# Dispersion binding of a bulky globular precursor

## Statement

A uniform sphere of radius $R$ is separated by a vacuum gap $d>0$ from a uniform half-space. Its dispersion energy, set to zero at infinite separation, is

$$E=-\frac{H}{6}\left[\frac{R}{d}+\frac{R}{d+2R}+\ln\frac{d}{d+2R}\right].$$

The premises are a pair energy $-C/r^6$ with $C>0$, pairwise addition, no retardation, and constant number densities $\rho_s$ in the sphere and $\rho_h$ in the half-space. The Hamaker constant is $H=\pi^2C\rho_s\rho_h$. The gap runs from the lowest point of the sphere to the flat boundary of the half-space.

With the binding energy $B=-E$ and the ratio $x=R/d$, the result reads

$$B=\frac{H}{6}f(x),\qquad f(x)=x+\frac{x}{1+2x}-\ln(1+2x).$$

At fixed $H$ and $d$, binding grows as $R^3$ for $R\ll d$ and as $R$ for $R\gg d$. At fixed $H$ and $R$, it falls as $d^{-3}$ at large gaps and as $d^{-1}$ at small ones.

## Dimensional analysis

The variables $H$, $R$ and $d$ contain one energy and two lengths. Hence $B/H$ is a function of $x$ alone. Two consequences follow:

- $B$ is proportional to $H$ at every $x$, so $H$ has no crossover of its own.
- A power $R^n$ at fixed $d$ implies the power $d^{-n}$ at fixed $R$. The small-radius and large-gap regimes are one limit, and so are the large-radius and small-gap regimes.

## Regimes and leading corrections

| Regime | Leading binding | Factor or terms with corrections |
|---|---|---|
| $R\ll d$ | $\dfrac{2HR^3}{9d^3}$ | multiply by $1-3x+\dfrac{36}{5}x^2+O(x^3)$ |
| $R\gg d$ | $\dfrac{HR}{6d}$ | $\dfrac H6\left[x-\ln(2x)+\dfrac12-\dfrac{3}{4x}+O(x^{-2})\right]$ |
| any $H$, fixed $x$ | $\dfrac H6 f(x)$ | none |

The far regime has a more compact form in the height of the sphere's centre, $z=R+d$. With $s=R/z$,

$$B=\frac{2H}{9}s^3\left[1+\frac65s^2+O(s^4)\right].$$

Measuring from the centre removes the first-order correction. The three leading forms also bound the binding:

$$\frac{2HR^3}{9(R+d)^3}<B<\frac{HR}{6d},\qquad B<\frac{2HR^3}{9d^3}.$$

## Where the crossovers lie

The local exponent is

$$n(x)=\frac{\partial\ln B}{\partial\ln R}=-\frac{\partial\ln B}{\partial\ln d}
=\frac{4x^3}{(1+2x)^2f(x)}.$$

It decreases steadily from 3 to 1 as $x$ rises from zero to infinity. Two definitions of the crossover give:

- The leading forms in $d$ intersect at $x=\sqrt3/2$, which is 0.866. There the full binding is 0.205 times their common value.
- The local exponent equals 2 at $x=$ 0.783.

A tolerance of 10 % shows the width of the transition. The far form in $d$ meets it for $x$ below 0.0363, and the near form meets it for $x$ above 38.7. These limits differ by a factor of 1070. The far form in $z$ meets the same tolerance up to $x=$ 0.382.

The local exponent falls gradually from near 3 to near 1, with most of the change between the two tolerance limits. The curve shows $n(x)$ against $x=R/d$ and holds for every $H$. The vertical lines mark where the leading far and near forms in $d$ reach the 10 % tolerance, and the horizontal line marks $n=2$.

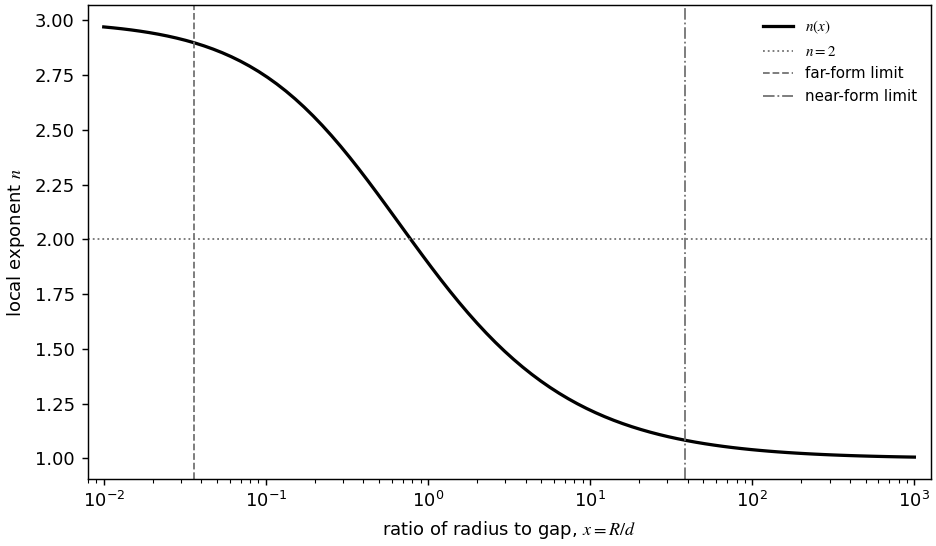

## Numbers for a model of tris(trimethylsilyl)amine on Si₃N₄

The precursor is represented by a sphere of assumed radius 0.45 nm, and the nitride by a flat half-space. The Hamaker constant is assumed to be 0.5 eV and the contact gap 0.2 nm. The energies below belong to this model.

At contact $x=$ 2.25, and the binding energy is 79.5 meV. The near expansion approaches this value in stages:

- The leading term gives 188 meV.
- Adding the logarithm and the constant gives 104 meV.
- Adding the term in $1/x$ gives 76.0 meV.

The next table adds three assumed larger gaps. All energies are in meV.

| $d$ (nm) | $x$ | $B$ | $HR/(6d)$ | $2HR^3/(9d^3)$ | $2HR^3/(9z^3)$ | $n$ |
|---|---|---|---|---|---|---|
| 0.2 | 2.25 | 79.5 | 188 | 1270 | 36.9 | 1.58 |
| 0.5 | 0.900 | 16.0 | 75 | 81 | 11.8 | 1.94 |
| 1 | 0.450 | 3.75 | 37.5 | 10.1 | 3.32 | 2.24 |
| 3 | 0.150 | 0.252 | 12.5 | 0.375 | 0.247 | 2.64 |

All four gaps lie inside the transition defined by the 10 % tolerance, so neither leading form in $d$ meets that tolerance in any row. At the largest gap the form in $z$ does.

Doubling the radius at the contact gap, with $H$ fixed, multiplies the binding by 2.77. This factor lies between the linear value 2 and the cubic value 8.

A different comparison keeps the number of atoms $N$ in the sphere fixed. Then $\rho_s$, and with it $H$, varies as $R^{-3}$. Doubling the radius at the same gap now multiplies the binding by 0.347: spreading the same atoms through a larger sphere weakens the binding.

## Proofs

### The energy

Take one atom of the sphere at height $h$ above the half-space. Integrating over a plane at vertical distance $v$ from the atom, and then over all planes, gives its energy:

$$-C\rho_h\int_h^\infty dv\int_0^\infty\frac{2\pi r\,dr}{(v^2+r^2)^3}
=-C\rho_h\int_h^\infty\frac{\pi}{2v^4}\,dv=-\frac{\pi C\rho_h}{6h^3}.$$

A horizontal slice of the sphere at height $u$ above its lowest point has area $\pi u(2R-u)$ and lies at $h=d+u$. Summing the slices gives

$$E=-\frac H6\int_0^{2R}\frac{u(2R-u)}{(d+u)^3}\,du.$$

Put $v=d+u$. The numerator becomes $-v^2+2(R+d)v-d(d+2R)$, and the three terms integrate to

$$-\ln\frac{d+2R}{d}+\frac{4R(R+d)}{d(d+2R)}-\frac{2R(R+d)}{d(d+2R)}.$$

The last two terms combine to $2R(R+d)/[d(d+2R)]=R/d+R/(d+2R)$. This proves the stated energy.

### The far regime

For small $x$, the two expansions needed are

$$\frac{x}{1+2x}=x-2x^2+4x^3-8x^4+16x^5-\dots,$$

$$\ln(1+2x)=2x-2x^2+\frac83x^3-4x^4+\frac{32}{5}x^5-\dots$$

The terms in $x$ and $x^2$ cancel in $f$, which leaves

$$f=\frac43x^3-4x^4+\frac{48}{5}x^5+O(x^6).$$

Taking out $4x^3/3$ gives the factor in the table of regimes.

For the form in $z$, insert $x=s/(1-s)$:

$$f=\frac{2s}{1-s^2}-\ln\frac{1+s}{1-s}
=\sum_{k=1}^{\infty}\frac{4k}{2k+1}s^{2k+1}
=\frac43s^3+\frac85s^5+\dots$$

Since $0<s<1$, the series converges. All its terms are positive, so its first term is a lower bound. The ratio of $f$ to that term increases with $s$, so the form in $z$ reaches the tolerance once.

The cubic law counts atoms. With $N=4\pi R^3\rho_s/3$, the leading binding is

$$\frac{2HR^3}{9d^3}=N\frac{\pi C\rho_h}{6d^3},$$

which is $N$ times the binding of one atom at height $d$.

### The near regime

For large $x$, write $f$ in powers of $1/x$:

$$f=x-\ln(2x)+\frac{1}{2+1/x}-\ln\left(1+\frac1{2x}\right).$$

The third term is $1/2-1/(4x)+O(x^{-2})$, and the logarithm at the end is $1/(2x)+O(x^{-2})$. Their difference is $1/2-3/(4x)+O(x^{-2})$, as stated.

The linear law comes from the bottom cap. For $u\ll R$ the slice area is $2\pi Ru$ to leading order, and the slices up to height $U$ contribute

$$\frac H6\int_0^U\frac{2Ru}{(d+u)^3}\,du=\frac{HR}{6d}\left(\frac{U}{d+U}\right)^2.$$

Half of the leading binding therefore comes from $U=(1+\sqrt2)d$. This height is set by the gap and not by the radius. To leading order, enlarging the sphere increases the area of each slice of the cap in proportion to $R$, while the added upper volume does not enter at leading order.

### Bounds and the local exponent

Differentiation gives

$$f'(x)=1+\frac1{(1+2x)^2}-\frac2{1+2x}=\left(\frac{2x}{1+2x}\right)^2.$$

For $x>0$ this is positive and smaller than both 1 and $4x^2$. Since $f(0)=0$, integration gives $f<x$ and $f<4x^3/3$, the two upper bounds.

The expression for $n=xf'/f$ follows at once. A second differentiation gives

$$(xf')'=m(x)f'(x),\qquad m(x)=1+\frac2{1+2x}.$$

Integrating from zero shows that $n(x)$ is the average of $m(t)$ over $0<t<x$ with the positive weight $f'(t)$. Because $m$ decreases from 3 towards 1,

$$m(x)<n(x)<3.$$

Moreover $n'=(f'/f)(m-n)<0$, so $n$ decreases. The expansions of $f$ give its end values 3 and 1, and $n=2$ occurs once.

Since $1<n<3$, the ratio $f/x$ increases and $f/x^3$ decreases. Each leading form in $d$ therefore reaches the tolerance once. The same inequalities place the effect of doubling $R$ between factors 2 and 8 at fixed $H$ and $d$, and below 1 at fixed $N$ and $d$.